Viscous resistance of a metal nanocontact and its response to changes

STATEMENT

A narrow contact of constant cross-section A joins two identical metal lines. A steady current I flows along z, and the electron density n(z) varies inside the contact. The exchange-correlation viscosity η(n) of the electron liquid then adds the resistance

R_dyn = (4/(3e²A)) ∫ η(n) (dn/dz)² / n⁴ dz    (1)

in series with the resistance R_s that the same contact has without viscous stress:

G = 1/(R_s + R_dyn).    (2)

An adiabatic exchange-correlation potential that depends on the local density contributes nothing to R_dyn.

Conventions. The elementary charge e is positive and an electron carries −e. The z axis points along the electron flow. I and the applied voltage V are magnitudes, so an electron gains the energy eV from the applied drop on its way through the contact.

Premises.
(a) Density and velocity are uniform over the cross-section, and the velocity points along z.
(b) The response is linear in V, the flow is steady, and there is no magnetic field.
(c) The Vignale–Kohn stress is used in its viscous zero-frequency form, with zero bulk viscosity and no elastic part. This form is assumed for steady flow, not derived here.
(d) The density approaches the same constant n₀ on both sides, and viscous stress outside the contact is set to zero.

QUESTION

Consider a model metal contact with the density profile

n(z) = n₀/(1 + b g(z/L)),  g(x) = 1/cosh²x,    (3)

and the viscosity η = κħn. The density falls from n₀ to n₀/(1 + b) at the centre, over a distance set by L. The cross-section is A = 0.25 nm². The assumed parameters are n₀ = 30 nm⁻³, L = 0.5 nm, b = 2 and κ = 0.02.

The resistance without viscosity follows from the Landauer formula at zero temperature with spin degeneracy, R_s = h/(2e²τ). The sum of the transmission probabilities per spin is assumed to be τ = 1.6.

One item is changed at a time, starting from this reference contact. In which direction, and by how much, do R_dyn and G move when

1. the length L is halved,
2. the density n₀ is halved with b fixed,
3. the cross-section A is doubled,
4. the depth parameter b is doubled,
5. the density dip is turned into a peak by replacing n with n₀²/n,
6. the voltage is doubled from 10 mV,
7. the viscous stress is replaced by an adiabatic local potential?

In every case τ is held fixed, which isolates the viscous part of the response. If a change also alters τ, the new R_s has to be inserted in (2).

PREDICTION BY REASONING

Current conservation fixes the velocity u = I/(enA). Electrons must speed up where the density is low and slow down where it is high. Viscosity turns this stretching of the flow into heat, at a rate per volume proportional to η(du/dz)². For changes 1 to 5, R_dyn follows from comparing this heat at fixed current.

The conductance moves against R_dyn. If R_dyn becomes R′, equation (2) gives the relative change

ΔG/G = −(R′ − R_dyn)/(R_s + R′).    (4)

Change 1, shorter transition. The velocity makes the same excursion in half the distance. Its gradient doubles, so the heat per volume grows fourfold, while the heated volume is halved. R_dyn doubles and G falls.

Change 2, lower density. All velocities double, and the squared gradient grows fourfold. The viscosity, proportional to n, is halved. R_dyn doubles and G falls, by the same amounts as in change 1.

Change 3, larger cross-section. All velocities are halved at the same current. The heat per volume drops to one quarter, and the volume doubles. R_dyn is halved and G rises.

Change 4, deeper dip. From (3), 1/n = (1 + bg)/n₀, so the velocity excursion is proportional to b and its squared gradient grows fourfold. The viscosity in the dip decreases at the same time, by the local factor (1 + bg)/(1 + 2bg). The heat at each point therefore grows by

4(1 + bg)/(1 + 2bg).

This factor decreases from four at g = 0 to 4(1 + b)/(1 + 2b) at g = 1. R_dyn must grow by a factor between 2.40 and four, and G falls.

Change 5, peak instead of dip. The electrons now slow down and speed up again, where before they sped up and slowed down. The heat depends on the square of the velocity gradient, so R_dyn stays positive. For its size, insert η = κħn in the integrand of (1):

η (dn/dz)²/n⁴ = κħ (d ln n/dz)²/n.

Replacing n with n₀²/n reverses the sign of d ln n/dz and leaves its square unchanged. The factor 1/n becomes n/n₀². Each local contribution is thus multiplied by (n/n₀)², where n is the original dip density. This multiplier lies between 1/(1 + b)² and 1. R_dyn must shrink to a fraction between 0.111 and 1 of its reference value, and G rises.

Change 6, doubled voltage. Equation (1) contains the equilibrium density and no current. R_dyn and G stay the same. The current doubles, and the viscous heat I²R_dyn grows fourfold.

Change 7, adiabatic potential. The viscous stress is gone and R_dyn vanishes. G rises to 1/R_s, which is the relative change R_dyn/R_s.

PREDICTION BY CALCULATION

For the profile (3) and η = κħn, equation (1) becomes

R_dyn = (4κ/3)(ħ/e²) J(b)/N,  N = A n₀ L,    (5)

J(b) = 8 [1 + b/3 − √(1 + 1/b) · arsinh √b],  b > 0.    (6)

N is the number of electrons that a length L of the contact would hold at density n₀. Within this model A, n₀ and L enter R_dyn through their product.

The reference contact has N = 3.75 and J = 2.10. Hence

R_dyn = 61.4 Ω,
R_s = 8070 Ω,
G = 1.588 in units of 2e²/h.

For the reference contact, R_dyn is less than one hundredth of R_s.

Changes 1 to 3 follow by inserting the new N in (5). Change 4 needs J(2b) = 5.75. For change 5 the peak profile is n = n₀(1 + bg), and J in (5) is replaced by

K(b) = ∫ b² (dg/dx)²/(1 + bg)³ dx,

taken over the whole x axis. Numerical quadrature gives K = 0.618. Equation (4) then supplies the change of G.

Change | new R_dyn in Ω | new/reference R_dyn | ΔG/G in percent
1. L halved | 123 | 2 | −0.750
2. n₀ halved | 123 | 2 | −0.750
3. A doubled | 30.7 | 0.500 | 0.379
4. b doubled | 168 | 2.74 | −1.30
5. dip to peak | 18.0 | 0.294 | 0.537
6. V doubled | 61.4 | 1 | 0
7. adiabatic | 0 | 0 | 0.762

The factors for changes 4 and 5 lie inside the intervals found by reasoning.

For change 6, the current rises from 1230 nA to 2460 nA. The viscous heat rises from 0.0930 nW to 0.372 nW.

Two combined changes follow from (5). Halving L while doubling A leaves N, and with it R_dyn, unchanged. Doubling b can be compensated by a longer transition: R_dyn keeps its reference value if L grows by the factor J(2b)/J(b), from 0.5 nm to 1.37 nm.

PROOF OF THE VISCOUS RESISTANCE

The viscous stress with zero bulk viscosity is

σ_ij = η (∂_i u_j + ∂_j u_i − (2/3) δ_ij ∇·u).

Here u has the single component u(z) along z, so ∇·u = du/dz and

σ_zz = η (2 − 2/3) du/dz = (4/3) η du/dz.

The heat produced per volume is the sum of σ_ij ∂_j u_i over i and j. The zz term is the one that survives, because ∂_z u_z is the one nonzero velocity gradient. The total viscous heat is

P = (4/3) A ∫ η (du/dz)² dz.    (7)

The electric current has magnitude I = enuA and is the same at every z. Therefore

u = I/(enA),  du/dz = −(I/(eA)) (dn/dz)/n².

Inserting this in (7) gives

P = I² · (4/(3e²A)) ∫ η (dn/dz)²/n⁴ dz.

Setting P = I²R_dyn yields (1).

The same resistance follows from the work done on one electron. The Vignale–Kohn force per electron is f_dyn = (1/n) dσ_zz/dz. Integration by parts along the contact gives

∫ f_dyn dz = [σ_zz/n] − ∫ σ_zz (d(1/n)/dz) dz.

The bracket vanishes because dn/dz, and with it σ_zz, vanishes at both ends. From u = I/(enA) one has d(1/n)/dz = (eA/I) du/dz. Hence

∫ f_dyn dz = −(eA/I)(4/3) ∫ η (du/dz)² dz = −eP/I = −eI R_dyn.    (8)

The viscous force takes the energy eI R_dyn from each electron that crosses the contact. It acts as a voltage I R_dyn opposed to the applied one.

PROOF OF THE SERIES LAW

The Kohn–Sham electrons are independent particles that respond to the total force f(z) per electron. In linear response,

I(z) = (1/e) ∫ Γ(z,z′) f(z′) dz′.

Steady flow makes I(z) independent of z for every choice of f, so Γ does not depend on z. Without a magnetic field Onsager reciprocity gives Γ(z,z′) = Γ(z′,z), so Γ does not depend on z′ either. It is a constant, and

I = (Γ/e) ∫ f dz.

Without viscous stress the integral of f equals eV, and I = V/R_s. This fixes Γ = 1/R_s. With viscous stress, (8) adds −eI R_dyn to the integral:

I = (V − I R_dyn)/R_s.

Solving for I gives I = V/(R_s + R_dyn), which is (2).

Equation (4) follows from (2). With G′ = 1/(R_s + R′),

G′/G − 1 = (R_s + R_dyn)/(R_s + R′) − 1 = −(R′ − R_dyn)/(R_s + R′).

PROOF THAT THE ADIABATIC LOCAL POTENTIAL ADDS NO RESISTANCE

Let the potential be v_xc(n), a function of the density at the same place and time. The voltage changes the density by a small amount δn(z), and the potential changes by v_xc′(n) δn. The resulting force per electron is

f_ad = −d[v_xc′(n) δn]/dz.

Its integral along the contact is the difference of v_xc′(n) δn between the two ends. Deep in the neutral lines δn vanishes, so the integral is zero. By the series-law argument, a force with zero line integral does not change I. The potential can still shape the equilibrium contact and its transmission, and this influence is contained in R_s.

PROOF OF THE CLOSED FORM

Put x = z/L. From (3), 1/n = (1 + bg)/n₀, and since (dn/dz)²/n⁴ = (d(1/n)/dz)², the integral in (1) becomes

∫ η (dn/dz)²/n⁴ dz = (κħ/(n₀L)) ∫ b² (dg/dx)²/(1 + bg) dx.

This proves (5), with J(b) equal to the last integral over the whole x axis.

Substitute t = tanh x. Then g = 1 − t², dg/dx = −2t(1 − t²) and dx = dt/(1 − t²). With c = (1 + b)/b,

J(b) = 4b ∫ t²(1 − t²)/(c − t²) dt,  t from −1 to 1.

Polynomial division gives

t²(1 − t²)/(c − t²) = t² + (c − 1) − c(c − 1)/(c − t²).

The three terms integrate to 2/3, 2(c − 1) and −2(c − 1)√c · artanh(1/√c). With c − 1 = 1/b,

J(b) = 8b/3 + 8 − 8√c · artanh(1/√c).

Let y = artanh(1/√c). Then tanh y = √(b/(1 + b)), which means sinh y = √b and y = arsinh √b. This gives (6).

For b → 0 the denominator 1 + bg tends to 1, and the leading term is

J(b) → 4b² ∫ t²(1 − t²) dt = 16b²/15.

In this limit a doubled b multiplies R_dyn by four, the upper bound found for change 4. At finite b the lower viscosity inside the dip keeps the factor below that bound.

The resistances of the dip and the peak both approach the quadratic law at small b and fall below it as b grows, the peak much further than the dip. The curves show R_dyn from (5) against b, with J(b) for the dip, K(b) for the peak and 16b²/15 for the limit, at fixed A = 0.25 nm², n₀ = 30 nm⁻³, L = 0.5 nm and κ = 0.02. The vertical line marks the reference value b = 2.

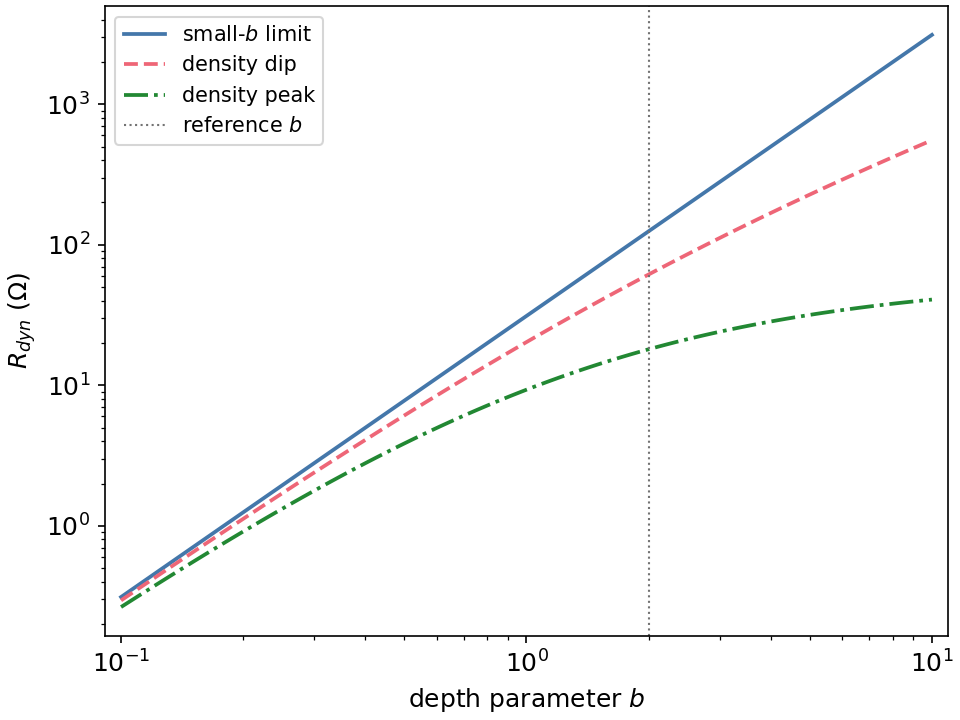

